# Return probability of metal ions behind a planar potential barrier

The claim I derive is this. Sputtered atoms leave a target with a cosine angular law and a Thompson energy law of surface binding energy $U$. They are ionised at the foot of a planar barrier of height $W$, with a probability that depends on neither energy nor direction. The fraction of the ions that returns to the target is then

$$\beta=\frac{W}{U+W}.$$

I obtain it by direct integration, then again by following the distribution through velocity space. After that I replace two of the premises, to see what each contributes.

## Premises and conventions

The axis $x$ is normal to the target and points away from it. The angle $\theta$ is measured from this axis, and $\mu=\cos\theta$. $E$ is the kinetic energy of an atom after it has left the surface. All distributions below are flux distributions: they count atoms crossing a plane parallel to the target, not atoms present in a volume.

1. **Emission.** The emitted flux is proportional to
$$\frac{E}{(E+U)^3}\,\cos\theta\;dE\,d\Omega ,\qquad 0<E<\infty,\quad 0\le\theta<\pi/2 .$$
2. **Neutral flight.** Atoms travel without collisions from the target to the plane $x=0$, where ionisation takes place.
3. **Ionisation.** Each atom crossing $x=0$ becomes a singly charged ion with the same probability $p>0$, whatever its $E$ and $\theta$. Its velocity does not change in the event.
4. **Barrier.** The potential $\phi(x)$ is static and depends on $x$ alone. It rises strictly from $0$ at $x=0$ to $V$ at $x=L$ and stays at $V$ beyond. With the elementary charge $e$, the barrier height is $W=eV$.
5. **Ion flight.** Ions make no collisions and feel no magnetic force. Between the target and $x=0$ the potential is nowhere above $0$, so an ion coming back through $x=0$ reaches the target.

The return probability $\beta$ is counted per ion. Per sputtered atom, the returning ion fraction is $p\beta$.

## Step 1: normalise the emission law

For the energy factor I use the derivative

$$\frac{d}{dE}\left(\frac{E}{E+U}\right)^2=\frac{2E}{E+U}\cdot\frac{U}{(E+U)^2}=\frac{2UE}{(E+U)^3}.$$

The bracket runs from $0$ at $E=0$ to $1$ as $E\to\infty$. The normalised energy density and its cumulative distribution are therefore

$$f(E)=\frac{2UE}{(E+U)^3},\qquad F(E)=\left(\frac{E}{E+U}\right)^2 .$$

For the angular factor, integration over azimuth turns $\cos\theta\,d\Omega$ into $2\pi\mu\,d\mu$. Since $\int_0^1 2\mu\,d\mu=1$, the normalised density in $\mu$ is $2\mu$ on $0<\mu<1$. The joint density per emitted atom is the product

$$g(E,\mu)=\frac{2UE}{(E+U)^3}\;2\mu .$$

By premise 3, the density of newly made ions is $p\,g$ divided by its integral, which is $p$. The factor $p$ cancels, and the ions start with the density $g$. This cancellation needs independence of direction as well as of energy. A probability that varied with $\mu$ would remain inside the integrals.

## Step 2: find the escape condition

The potential depends on $x$ alone, so the force has no component parallel to the target and the tangential velocity is conserved. The potential is also static, so total energy is conserved. Subtracting the constant tangential kinetic energy leaves a one-dimensional law for an ion of mass $m$:

$$\frac{m}{2}v_x^2(x)+e\phi(x)=E_n,\qquad E_n=E\cos^2\theta=E\mu^2 .$$

If $E_n>W$, then $v_x^2$ stays positive at every $x\ge 0$, and the ion passes the barrier. If $0<E_n<W$, there is one point where $e\phi=E_n$. There $v_x$ vanishes, the force points towards the target, and the ion turns round. It crosses $x=0$ with its initial normal speed reversed and reaches the target by premise 5. The case $E_n=W$ has zero probability under the continuous density $g$.

The escape condition is thus

$$E\mu^2>W .$$

It concerns the normal energy. An ion with $E>W$ still returns if it starts too obliquely.

## Step 3: integrate over angle

For $E\le W$ no direction satisfies the condition. For $E>W$ the ion escapes when $\mu>\sqrt{W/E}$, which has the probability

$$\int_{\sqrt{W/E}}^{1}2\mu\,d\mu=1-\frac{W}{E}.$$

## Step 4: integrate over energy

The escape probability follows as

$$P=\int_W^\infty\frac{2UE}{(E+U)^3}\left(1-\frac WE\right)dE
=2U\int_W^\infty\frac{E-W}{(E+U)^3}\,dE .$$

I set $s=E+U$ and $a=U+W$. Then $E-W=s-a$, and the lower limit becomes $s=a$:

$$P=2U\int_a^\infty\left(\frac1{s^2}-\frac a{s^3}\right)ds
=2U\left(\frac1a-\frac{a}{2a^2}\right)=\frac Ua .$$

Therefore

$$\boxed{P=\frac{U}{U+W},\qquad \beta=1-P=\frac{W}{U+W}}$$

The two limits agree with the premises: $\beta\to0$ as $W\to0$, and $\beta\to1$ as $W\to\infty$ at fixed $U$. Half of the ions return when $W=U$. The ion mass has dropped out, because the escape condition contains energies and an angle but no separate speed.

## Step 5: separate slow ions from oblique ones

The returning ions fall into two groups. The first has $E<W$ and cannot escape in any direction. Its share of all ions is the cumulative distribution from Step 1:

$$\beta_{\rm slow}=F(W)=\left(\frac{W}{U+W}\right)^2=\beta^2 .$$

The second group has $E>W$ but too little normal energy. For each such $E$ the returning share is $W/E$, so

$$\beta_{\rm oblique}=\int_W^\infty \frac{2UE}{(E+U)^3}\,\frac WE\,dE
=\frac{UW}{(U+W)^2}=\beta(1-\beta).$$

The sum is $\beta^2+\beta(1-\beta)=\beta$, as it must be. A criterion that compared total energy with $W$ would keep the first group alone and give $\beta^2$, which is too small for every $W>0$.

## Step 6: derive the result again in velocity space

The integral in Step 4 collapses to a simple fraction, and I want to see why. In spherical velocity coordinates $d^3v=v^2\,dv\,d\Omega$. With $E=mv^2/2$ and $dE=mv\,dv$,

$$v_x\,d^3v=v^3\cos\theta\,dv\,d\Omega=\frac{2E}{m^2}\cos\theta\,dE\,d\Omega .$$

The normalised flux of new ions is therefore

$$\frac{2U}{\pi}\frac{E\cos\theta}{(E+U)^3}\,dE\,d\Omega
=\frac{Um^2}{\pi}\,\frac{v_x\,d^3v}{(E+U)^3}.$$

Let $\mathbf u$ be the velocity of an escaped ion beyond the barrier and $E'=mu^2/2$ its kinetic energy there. The tangential components are unchanged, while

$$v_x^2=u_x^2+\frac{2W}{m}\quad\Rightarrow\quad v_x\,dv_x=u_x\,du_x,\qquad E=E'+W .$$

Hence $v_x\,d^3v=u_x\,d^3u$. The escaping ions, $v_x^2>2W/m$, fill the whole half-space $u_x>0$. Their flux, still counted per ion made, is

$$\frac{Um^2}{\pi}\,\frac{u_x\,d^3u}{(E'+U+W)^3}
=\frac{U}{U+W}\left[\frac{(U+W)m^2}{\pi}\,\frac{u_x\,d^3u}{(E'+U+W)^3}\right].$$

The square bracket is the normalised emission law with $U$ replaced by $U+W$, so it integrates to one. The prefactor is the escape probability, in agreement with Step 4.

This route also gives the distribution of the escaped ions. Beyond the barrier they have a cosine angular law and the energy density

$$f'(E')=\frac{2(U+W)E'}{(E'+U+W)^3}.$$

The derivative of $E'/(E'+U+W)^3$ is proportional to $(U+W)-2E'$, with a positive factor. The most probable energy is therefore $(U+W)/2$, compared with $U/2$ for the emitted atoms. The barrier takes $W$ from each escaping ion, yet it moves the peak upwards, because it removes the ions of low normal energy.

A composition test follows at once. If the rise is divided into $W_1$ and then $W_2$, the second part receives a Thompson flux with binding parameter $U+W_1$. The product of the two escape probabilities is

$$\frac{U}{U+W_1}\cdot\frac{U+W_1}{U+W_1+W_2}=\frac{U}{U+W_1+W_2},$$

which is the result for the single barrier $W_1+W_2$.

## Step 7: replace the constant probability by a constant rate

Premise 3 fixes the ionisation probability per atom. A constant ionisation rate per unit time is a different premise, since slow atoms then spend longer in the ionising region. I work out this case to keep the two apart.

First I need the density of the normal energy. Because $2\mu\,d\mu=d(\mu^2)$, the variable $\mu^2$ is uniform on $(0,1)$. At fixed $E$, the normal energy $E_n=E\mu^2$ is uniform on $(0,E)$ with density $1/E$. Summing over all $E>E_n$ gives

$$h(E_n)=\int_{E_n}^{\infty}\frac{2UE}{(E+U)^3}\,\frac{dE}{E}=\frac{U}{(U+E_n)^2}.$$

Now let the ionising region be a layer of thickness $d$ at the foot of the barrier, with rate $\nu$ and no potential drop across it. An atom of normal speed $v_n$ stays there for $d/v_n$ and is ionised with probability $1-e^{-\nu d/v_n}$. Divided by $\nu d$, this tends to $1/v_n$ as $\nu d\to0$ and never exceeds $1/v_n$. Since $h(E_n)/\sqrt{E_n}$ is integrable, dominated convergence lets me take the limit inside the integrals. The ions then carry the weight $E_n^{-1/2}h(E_n)$. With $w=W/U$ and $E_n=Ut^2$,

$$\beta_\nu=\frac{\displaystyle\int_0^{\sqrt w}\frac{2\,dt}{(1+t^2)^2}}{\displaystyle\int_0^{\infty}\frac{2\,dt}{(1+t^2)^2}}
=\frac2\pi\left[\arctan\sqrt w+\frac{\sqrt w}{1+w}\right].$$

Here I used the antiderivative $\arctan t+t/(1+t^2)$, whose derivative is

$$\frac1{1+t^2}+\frac{1-t^2}{(1+t^2)^2}=\frac{2}{(1+t^2)^2}.$$

For every finite $W>0$ this gives $\beta_\nu>\beta$. The weight $E_n^{-1/2}$ is larger than $W^{-1/2}$ for each returning ion and smaller for each escaping one, so it raises the returning share. The simple fraction $W/(U+W)$ thus belongs to a constant probability per atom, not to a constant rate in a thin layer.

Step 7 is illustrated by plotting $\beta_\nu$ in the thin-layer limit and $\beta$ against $w=W/U$, both without an energy cutoff; no other parameter enters. The constant-rate curve lies above the constant-probability curve throughout. At $W=U$ it gives 0.818, where the constant probability gives 1/2.

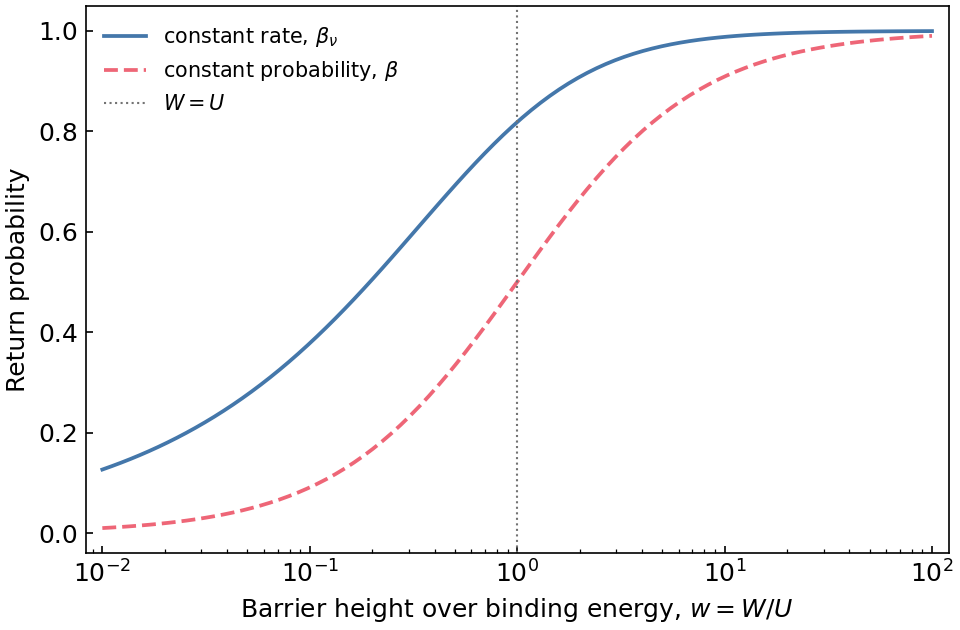

## Step 8: cut off the energy tail

Premise 1 lets $E$ run to infinity. Suppose instead that the same law stops at $E_m>W$ and is normalised again. With $a=U+W$ and $b=U+E_m$, the integral of Step 4 becomes

$$\int_W^{E_m}\frac{E-W}{(E+U)^3}\,dE
=\frac1a-\frac1b-\frac a2\left(\frac1{a^2}-\frac1{b^2}\right)
=\frac{(b-a)^2}{2ab^2}.$$

The normalisation integral is the same expression with $W=0$, namely $(b-U)^2/(2Ub^2)$. Because $b-a=E_m-W$ and $b-U=E_m$, the ratio is

$$P_m=\frac{U}{U+W}\left(1-\frac{W}{E_m}\right)^2,\qquad \beta_m=1-P_m .$$

The cutoff lowers the escape probability by the squared factor, and the boxed result returns as $E_m\to\infty$.

## Numerical illustration: Ti ions facing a potential rise

I take singly charged Ti ions facing a rise of 20 V, so $W=eV$ is 20 eV. For the binding parameter of the model target I use an assumed value $U=$ 5 eV. The numbers below are results of this model.

The escape probability is

$$P=\frac{U}{U+W}=0.200,\qquad \beta=\frac{W}{U+W}=0.800.$$

Of all the ions, a fraction 0.640 returns because the total energy is below $W$. A further fraction 0.160 has enough total energy but starts too obliquely. The escaped ions have their most probable energy at $(U+W)/2=$ 12.5 eV beyond the barrier, against $U/2=$ 2.50 eV for the emitted atoms.

With the constant-rate premise of Step 7, the same $U$ and $W$ give $\beta_\nu=$ 0.959. With the constant probability restored and an assumed cutoff $E_m=$ 400 eV, Step 8 gives $\beta_m=$ 0.820. Under the original premises the return probability is $\beta=$ 0.800.